\section*{Shear viscosity of a Fermi liquid}

\subsection*{Premises and result}

Consider a three-dimensional, isotropic, unpolarised normal Fermi liquid of spin-$\frac12$ particles. It has Fermi momentum $p_F$, effective mass $m^*$, Fermi velocity $v_F=p_F/m^*$, density $n=p_F^3/(3\pi^2\hbar^3)$ and density of states $N_0=m^*p_F/(\pi^2\hbar^3)=3n/(p_Fv_F)$ for both spins. The quasiparticles obey Landau's kinetic equation with binary collisions that conserve energy and momentum; phonons, impurities and umklapp processes are excluded.

The liquid flows steadily with velocity $u_x=\gamma y$, and the viscosity $\eta$ is defined by the momentum flux $\Pi_{xy}=-\eta\gamma$. The flow extends over distances large compared with the mean free path. We work to first order in $\gamma$ and to leading order in $k_BT/(p_Fv_F)$, so that slowly varying factors are taken on the Fermi surface.

In a collision $1+2\to3+4$, let $\theta$ be the angle between $\mathbf p_1$ and $\mathbf p_2$. Let $\phi$ be the angle through which $\mathbf p_3-\mathbf p_4$ is turned from $\mathbf p_1-\mathbf p_2$ about the total momentum $\mathbf G=\mathbf p_1+\mathbf p_2$. Quasiparticle 3 carries the spin of 1. The scattering amplitudes $M$, of dimension energy times volume, define the spin-averaged probability $W$, and brackets denote a weighted angular integral:
\begin{equation}
W=\frac{2\pi}{\hbar}\left(\frac{|M_{\uparrow\downarrow}|^2}{2}+\frac{|M_{\uparrow\uparrow}|^2}{4}\right),\qquad
\langle g\rangle=\int_0^\pi\!\!\int_0^{2\pi}\frac{\sin\theta\,d\phi\,d\theta}{4\pi\cos(\theta/2)}\,g .
\label{eq:W}
\end{equation}
The extra factor $\frac12$ for parallel spins prevents double counting of identical final states. We take $W(\theta,\phi)$ to be a temperature-independent function with $0<\langle W\rangle<\infty$.

Under these premises the viscosity is
\begin{equation}
\eta=\frac15\,np_Fv_F\tau_\eta,\qquad
\tau_\eta=\frac{2\tau_0\,c(\lambda)}{\pi^2(1-\lambda)},
\label{eq:eta}
\end{equation}
where
\begin{equation}
\frac1{\tau_0}=\frac{m^{*3}\langle W\rangle(k_BT)^2}{8\pi^4\hbar^6},\qquad
\lambda=\frac{\langle W[1-3\sin^4(\theta/2)\sin^2\phi]\rangle}{\langle W\rangle},
\label{eq:tau0}
\end{equation}
\begin{equation}
c(\lambda)=\frac{1-\lambda}{4}\sum_{j=0}^\infty\frac{4j+3}{a_j(a_j-\lambda)},\qquad a_j=(j+1)(2j+1).
\label{eq:c}
\end{equation}
The factor $c$ lies between $3/4$ and $c(-2)\approx0.9251$, and $\eta\propto T^{-2}$ at fixed density. Problems 1 to 6 prove these statements, and Problems 7 and 8 apply them to a model of sodium.

\subsection*{Problem 1. Driving term and momentum flux}

Write the distribution as $f=f^0+f^0(1-f^0)\Phi$, with $f^0=1/(e^t+1)$ and $t=(\varepsilon-\mathbf p\cdot\mathbf u-\mu)/k_BT$. Here $\mu$ is the chemical potential and $\varepsilon$ is the local quasiparticle energy, including the Landau interaction. Put $C(t)=\cosh(t/2)$ and $Y=p_xp_y/p^2$. Show that the collision integral $I$ must satisfy
\begin{equation}
I=\frac{\gamma p_Fv_F}{k_BT}\,\frac{Y}{4\cosh^2(t/2)},
\label{eq:drive}
\end{equation}
and that a deviation $\Phi$ of the following form gives the first of Eqs.~\eqref{eq:eta} with the time $\tau_\eta$ shown:
\begin{equation}
\Phi=-\frac{\gamma\tau_0p_Fv_F}{k_BT}\,Y\,q(t),\qquad
\tau_\eta=\tau_0\int_{-\infty}^{\infty}\frac{q(t)}{4\cosh^2(t/2)}\,dt .
\label{eq:ansatz}
\end{equation}

\paragraph{Solution.}
The steady kinetic equation is $\mathbf v\cdot\nabla f-\nabla\varepsilon\cdot\partial f/\partial\mathbf p=I$, with $\mathbf v=\partial\varepsilon/\partial\mathbf p$. To first order in $\gamma$ we insert $f^0$ on the left, where the terms containing $\nabla\varepsilon$ cancel. What remains is $\gamma p_xv_yf^0(1-f^0)/k_BT$. Since $f^0(1-f^0)=1/[4\cosh^2(t/2)]$, this is Eq.~\eqref{eq:drive}.

Landau's expression for the shear flux contains the deviation from local equilibrium. The mean of $Y^2$ over the sphere is $1/15$, so
\begin{equation}
\Pi_{xy}=2\int\frac{d^3p}{(2\pi\hbar)^3}\,p_xv_y\,(f-f^0)
=-\frac{\gamma\tau_0N_0p_F^2v_F^2}{15}\int\frac{q\,dt}{4\cosh^2(t/2)}.
\end{equation}
The relation $N_0p_Fv_F=3n$ turns this into $\eta=\frac15np_Fv_F\tau_\eta$.

\subsection*{Problem 2. The collision phase space}

With $\mathbf p_4=\mathbf G-\mathbf p_3$, the collision integral is
\begin{equation}
\begin{split}
I_1=-2\int&\frac{d^3p_2\,d^3p_3}{(2\pi\hbar)^6}\,W\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4)\\
&\times\bigl[f_1f_2(1-f_3)(1-f_4)-(1-f_1)(1-f_2)f_3f_4\bigr].
\end{split}
\end{equation}
Show that its linearised form is
\begin{equation}
I_1=-\frac1{\tau_0}\int dt_2\,dt_3\,dt_4\,\frac{\delta(t_1+t_2-t_3-t_4)}{16\,C_1C_2C_3C_4}\,
\frac{\langle W(\Phi_1+\overline{\Phi}_2-\overline{\Phi}_3-\overline{\Phi}_4)\rangle}{\langle W\rangle},
\label{eq:lin}
\end{equation}
where $C_i=C(t_i)$ and a bar denotes the mean over rigid rotations of the four momenta about $\mathbf p_1$.

\paragraph{Solution.}
The conservation laws give $t_1+t_2=t_3+t_4$. Because $f^0=e^{-t/2}/[2\cosh(t/2)]$ and $1-f^0=e^{t/2}/[2\cosh(t/2)]$, both products in the square bracket equal $1/(16C_1C_2C_3C_4)$ in local equilibrium. To first order $f/(1-f)=e^{-t}(1+\Phi)$, so the bracket becomes this common value times $\Phi_1+\Phi_2-\Phi_3-\Phi_4$.

Let $\alpha$ be the azimuth of $\mathbf p_2$ about $\mathbf p_1$, so that $d^3p_2=m^*p_F\,d\varepsilon_2\sin\theta\,d\theta\,d\alpha$. Let $\beta$ be the angle between $\mathbf p_3$ and $\mathbf G$. The relation $p_4^2=G^2+p_3^2-2Gp_3\cos\beta$ replaces $\cos\beta$ by $p_4$ and gives $d^3p_3=p_3p_4\,dp_3\,dp_4\,d\phi/G$. On the Fermi surface $p\,dp=m^*d\varepsilon$ and $G=2p_F\cos(\theta/2)$, hence
\begin{equation}
d^3p_2\,d^3p_3=\frac{m^{*3}\sin\theta}{2\cos(\theta/2)}\,d\theta\,d\phi\,d\alpha\;d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4 .
\end{equation}
The angular integral of $W$ with this measure is $4\pi^2m^{*3}\langle W\rangle$. The three energy differentials and the delta function supply $(k_BT)^2$. Multiplication by $2/(2\pi\hbar)^6$ gives the rate $1/\tau_0$ of Eq.~\eqref{eq:tau0}.

\subsection*{Problem 3. The angular parameter}

Let $\theta_{1i}$ be the angle between $\mathbf p_1$ and $\mathbf p_i$. Show that
\begin{equation}
\frac{\langle W(\overline Y_3+\overline Y_4-\overline Y_2)\rangle}{\langle W\rangle}=\lambda Y_1,\qquad -2<\lambda<1 .
\label{eq:ang}
\end{equation}

\paragraph{Solution.}
The function $Y$ is a spherical harmonic of degree two, so the addition theorem gives $\overline Y_i=P_2(\cos\theta_{1i})Y_1$, with $P_l$ the Legendre polynomials. Each of the four momenta has the component $p_F\cos(\theta/2)$ along $\mathbf G$ and a transverse part of length $p_F\sin(\theta/2)$. With $s=\sin^2(\theta/2)$ it follows that
\begin{equation}
\cos\theta_{12}=1-2s,\qquad \cos\theta_{13}=1-s+s\cos\phi,\qquad \cos\theta_{14}=1-s-s\cos\phi .
\label{eq:cos}
\end{equation}
The combination $P_2(\cos\theta_{13})+P_2(\cos\theta_{14})-P_2(\cos\theta_{12})$ therefore equals
\begin{equation}
\tfrac32\left[2(1-s)^2+2s^2\cos^2\phi-(1-2s)^2\right]-\tfrac12=1-3s^2\sin^2\phi .
\end{equation}
Its weighted mean is the $\lambda$ of Eq.~\eqref{eq:tau0}. The weight is non-negative, and $0<s^2\sin^2\phi<1$ apart from a set of zero measure, which proves the bounds.

\subsection*{Problem 4. The integral equation in energy}

Show that the kinetic equation is solved by an even function $q=CQ$ if
\begin{equation}
\frac{\pi^2+t^2}{2}\,Q(t)-\lambda\int_{-\infty}^\infty K(t-t')\,Q(t')\,dt'=\frac1{C(t)},\qquad
K(t)=\frac{t}{2\sinh(t/2)} .
\label{eq:int}
\end{equation}

\paragraph{Solution.}
Two solutions of the linearised equation differ by a collision invariant. The invariants $1$, $\mathbf p$ and $\varepsilon$ have no part proportional to $Y$, so it suffices to find one solution, and we seek it with even $q$.

The sum $\tanh(t'/2)+\tanh[(t-t')/2]$ equals $\sinh(t/2)/[C(t')C(t-t')]$, and its integral over $t'$ is $2t$. Hence
\begin{equation}
\frac14\int_{-\infty}^\infty\frac{dt'}{C(t')\,C(t-t')}=K(t).
\label{eq:conv}
\end{equation}
In the terms of Eq.~\eqref{eq:lin} that contain $q(t_i)$ with $i=3,4$, integration over the other two energies leaves the kernel $K(t_1-t_i)/(4C_1C_i)$. The term with $q(t_1)$ can be written with the same kernel. The term with $q(t_2)$ has $K(t_1+t_2)$, which takes the same form under $t_2\to-t_2$ because $q$ is even. Equations~\eqref{eq:drive}, \eqref{eq:ansatz} and \eqref{eq:ang} then give
\begin{equation}
\frac1{C(t)}=\int_{-\infty}^\infty\frac{K(t-t')}{C(t')}\,\bigl[q(t)-\lambda q(t')\bigr]\,dt' .
\end{equation}

Define the Fourier transform by $\tilde Q(k)=\int e^{-ikt}Q(t)\,dt$. The transform of $1/C$ is $2\pi\,\mathrm{sech}\,\pi k$, so Eq.~\eqref{eq:conv} gives $\tilde K=\pi^2\mathrm{sech}^2\pi k$. The convolution of $K$ with $1/C$ thus has the transform
\begin{equation}
2\pi^3\,\mathrm{sech}^3\pi k=\frac12\left(\pi^2-\frac{d^2}{dk^2}\right)2\pi\,\mathrm{sech}\,\pi k .
\end{equation}
The convolution itself is therefore $(\pi^2+t^2)/[2\cosh(t/2)]$, which yields Eq.~\eqref{eq:int}.

\subsection*{Problem 5. Solution by Legendre functions}

Solve Eq.~\eqref{eq:int} for integrable $Q$, and derive the time $\tau_\eta$ of Eqs.~\eqref{eq:eta} and \eqref{eq:c}.

\paragraph{Solution.}
The Fourier transform of Eq.~\eqref{eq:int} is
\begin{equation}
\tfrac12\bigl(\pi^2\tilde Q-\tilde Q''\bigr)-\lambda\pi^2\,\mathrm{sech}^2(\pi k)\,\tilde Q=2\pi\,\mathrm{sech}\,\pi k .
\end{equation}
Put $\zeta=\tanh\pi k$, so that $d/dk=\pi(1-\zeta^2)\,d/d\zeta$. Division by $\pi^2(1-\zeta^2)/2$ gives
\begin{equation}
(L-2\lambda)\tilde Q=\frac{4}{\pi\sqrt{1-\zeta^2}},\qquad
L=-\frac{d}{d\zeta}(1-\zeta^2)\frac{d}{d\zeta}+\frac1{1-\zeta^2}.
\label{eq:leg}
\end{equation}
Since $Q$ is integrable, $\tilde Q$ vanishes at $\zeta=\pm1$. The associated Legendre functions $\chi_l=\sqrt{1-\zeta^2}\,P_l'(\zeta)$, with $l=1,2,\dots$, vanish there too and form a complete orthogonal set. They satisfy
\begin{equation}
L\chi_l=l(l+1)\chi_l,\qquad
\int_{-1}^1\chi_l^2\,d\zeta=\frac{2l(l+1)}{2l+1},\qquad
\int_{-1}^1\frac{\chi_l\,d\zeta}{\sqrt{1-\zeta^2}}=1-(-1)^l .
\label{eq:chi}
\end{equation}
Multiply Eq.~\eqref{eq:leg} by $\chi_l$, integrate, and move $L$ onto $\chi_l$ by parts. The even $l$ drop out, and
\begin{equation}
\tilde Q=\frac4\pi\sum_{l\ \mathrm{odd}}\frac{(2l+1)\,\chi_l}{l(l+1)\,[\,l(l+1)-2\lambda\,]} .
\end{equation}
Every denominator is positive because $\lambda<1$. The functions $\chi_l$ with odd $l$ are even in $\zeta$, so $q$ is even, as required.

Parseval's theorem and the last of Eqs.~\eqref{eq:chi} now evaluate the integral in Eq.~\eqref{eq:ansatz}:
\begin{equation}
\frac{\tau_\eta}{\tau_0}=\frac14\int\frac{Q}{C}\,dt
=\frac1{4\pi}\int_{-1}^1\frac{\tilde Q\,d\zeta}{\sqrt{1-\zeta^2}}
=\frac2{\pi^2}\sum_{l\ \mathrm{odd}}\frac{2l+1}{l(l+1)\,[\,l(l+1)-2\lambda\,]} .
\end{equation}
With $l=2j+1$ we have $l(l+1)=2a_j$ and $2l+1=4j+3$. The last sum is then $c(\lambda)/(1-\lambda)$, which proves Eqs.~\eqref{eq:eta} and \eqref{eq:c}.

\subsection*{Problem 6. Bounds, closed form and temperature law}

Show that $3/4<c(\lambda)<c(-2)$, that $\eta\propto T^{-2}$, and that for $\lambda\ne0$
\begin{equation}
c(\lambda)=\frac{1-\lambda}{4\lambda}\left[\psi(1)+\psi(\tfrac12)-\psi(r_+)-\psi(r_-)\right],\qquad
r_\pm=\frac{3\pm\sqrt{1+8\lambda}}{4},
\label{eq:psi}
\end{equation}
where $\psi$ is the digamma function.

\paragraph{Solution.}
Since $a_0=1$, the term $j=0$ contributes $3/4$ to $c$ for every $\lambda$. Each further term is a positive multiple of $(1-\lambda)/(a_j-\lambda)$, which vanishes at $\lambda=1$ and has the negative derivative $(1-a_j)/(a_j-\lambda)^2$. Thus $c$ falls monotonically from $c(-2)\approx0.9251$ to $3/4$ across the allowed interval. Neither $\lambda$ nor $c$ depends on temperature, so $\eta\propto\tau_0\propto T^{-2}$.

Compared with the full factor $c(\lambda)$, the series cut off after its first or second term is too small across the allowed interval, but becomes exact as $\lambda\to1$. The gap in the figure is widest as $\lambda\to-2$, where the term $j=0$ alone still supplies the fraction 0.811 of the viscosity. The vertical line marks the value $\lambda=0.406$ found for the model of sodium in Problem 8.

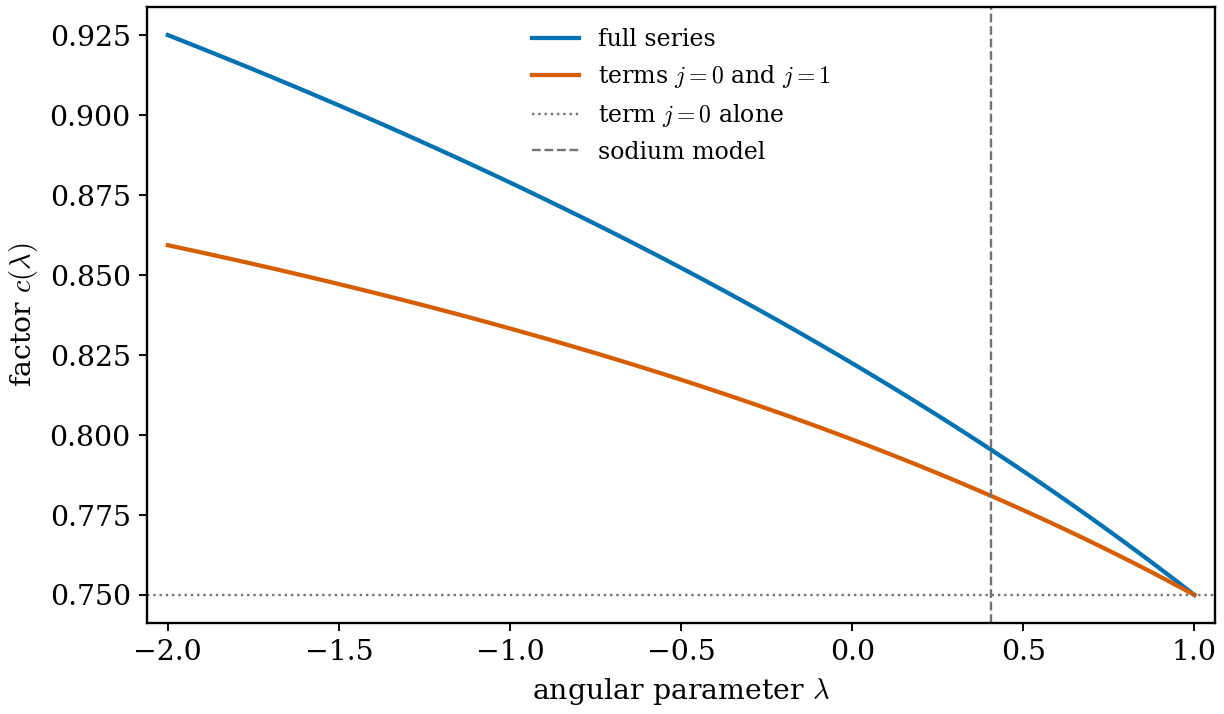

The factorisation $a_j-\lambda=2(j+r_+)(j+r_-)$ gives
\begin{equation}
\frac{4j+3}{a_j(a_j-\lambda)}=\frac1\lambda\left[\frac1{j+r_+}+\frac1{j+r_-}-\frac1{j+1}-\frac1{j+\frac12}\right].
\end{equation}
Summation with $\sum_{j\ge0}[(j+r)^{-1}-(j+r')^{-1}]=\psi(r')-\psi(r)$ yields Eq.~\eqref{eq:psi}.

\subsection*{Problem 7. The screened electron gas}

Assume $m^*=m_e$ and Born amplitudes for the Thomas--Fermi interaction. In SI units, at momentum transfer $\Delta p$, this interaction is
\begin{equation}
V(\Delta p)=\frac{e^2}{\epsilon_0\,[(\Delta p/\hbar)^2+\kappa^2]},\qquad \kappa^2=\frac{e^2N_0}{\epsilon_0}.
\end{equation}
Reduce $\tau_0$ and $\lambda$ to single integrals that depend on $b=(\hbar\kappa/2p_F)^2=\hbar/(\pi p_Fa_B)$, where $a_B$ is the Bohr radius.

\paragraph{Solution.}
By Eq.~\eqref{eq:cos}, the squared direct and exchange transfers $|\mathbf p_1-\mathbf p_3|^2$ and $|\mathbf p_1-\mathbf p_4|^2$ are $2p_F^2s(1\mp\cos\phi)$. Put $B=s/2$, $A=b+B$ and $R=\sqrt{A^2-B^2}$. The corresponding values of $N_0V$ are
\begin{equation}
D=\frac{b}{A-B\cos\phi},\qquad X=\frac{b}{A+B\cos\phi}.
\end{equation}
The Born amplitudes are $M_{\uparrow\downarrow}=D/N_0$ and $M_{\uparrow\uparrow}=(D-X)/N_0$. Equation~\eqref{eq:W} gives $W=2\pi w/(\hbar N_0^2)$ with $w=D^2/2+(D-X)^2/4$. With $E_F=p_Fv_F/2$, Eq.~\eqref{eq:tau0} becomes
\begin{equation}
\frac1{\tau_0}=\frac{\pi\langle w\rangle(k_BT)^2}{8\hbar E_F}.
\label{eq:rate}
\end{equation}

The shift $\phi\to\phi+\pi$ exchanges $D$ and $X$, so $w$ may be replaced by $D^2-DX/2$ in both angular integrals. The means over $\phi$ of $1/(A-B\cos\phi)$ and $B^2\sin^2\phi/(A-B\cos\phi)$ are $1/R$ and $A-R$. Differentiation with respect to $A$ at fixed $B$ gives the means $b^2A/R^3$ for $D^2$ and $b^2(A/R-1)$ for $B^2D^2\sin^2\phi$. The identity $DX=(b/A)(D+X)/2$ gives $b^2/(AR)$ for $DX$ and $b^2(1-R/A)$ for $B^2DX\sin^2\phi$. Using $\sin^4(\theta/2)=4B^2$, we obtain
\begin{equation}
\langle w\rangle=b^2\int_0^\pi\sin\frac\theta2\left(\frac{A}{R^3}-\frac1{2AR}\right)d\theta,
\label{eq:wav}
\end{equation}
\begin{equation}
1-\lambda=\frac{12b^2}{\langle w\rangle}\int_0^\pi\sin\frac\theta2\left(\frac AR+\frac12\,\frac RA-\frac32\right)d\theta .
\label{eq:lam}
\end{equation}

\subsection*{Problem 8. A model of the electron liquid of sodium}

Represent the conduction electrons of sodium by the gas of Problem 7 in a uniform positive background. Take $n=3/[4\pi(r_sa_B)^3]$ with the assumed density parameter $r_s=4$. Find the viscosity and the viscous mean free path $v_F\tau_\eta$ at $T=20$~K.

\paragraph{Solution.}
The density is $n=25.2$~nm$^{-3}$, which gives $E_F=3.13$~eV, $v_F=1.05$~nm/fs and $b=0.663$. The thermal energy $k_BT=1.72$~meV is less than a thousandth of $E_F$, so the gas is degenerate, as the premises require.

Numerical integration of Eqs.~\eqref{eq:wav} and \eqref{eq:lam} gives $\langle w\rangle=0.617$ and $\lambda=0.406$. Equation~\eqref{eq:rate} then gives $\tau_0=2.87$~ns, and Eq.~\eqref{eq:psi} gives $c=0.795$. From Eq.~\eqref{eq:eta}, the model has
\begin{equation}
\tau_\eta=0.778\ \mathrm{ns},\qquad \eta=3.93\ \mathrm{Pa\,s}.
\end{equation}
The term $j=0$ of the series supplies the fraction $3/(4c)=0.943$ of this viscosity. The viscous mean free path is $v_F\tau_\eta=0.816$~mm, so the model's viscosity at 20~K describes flows that extend over distances large compared with this length.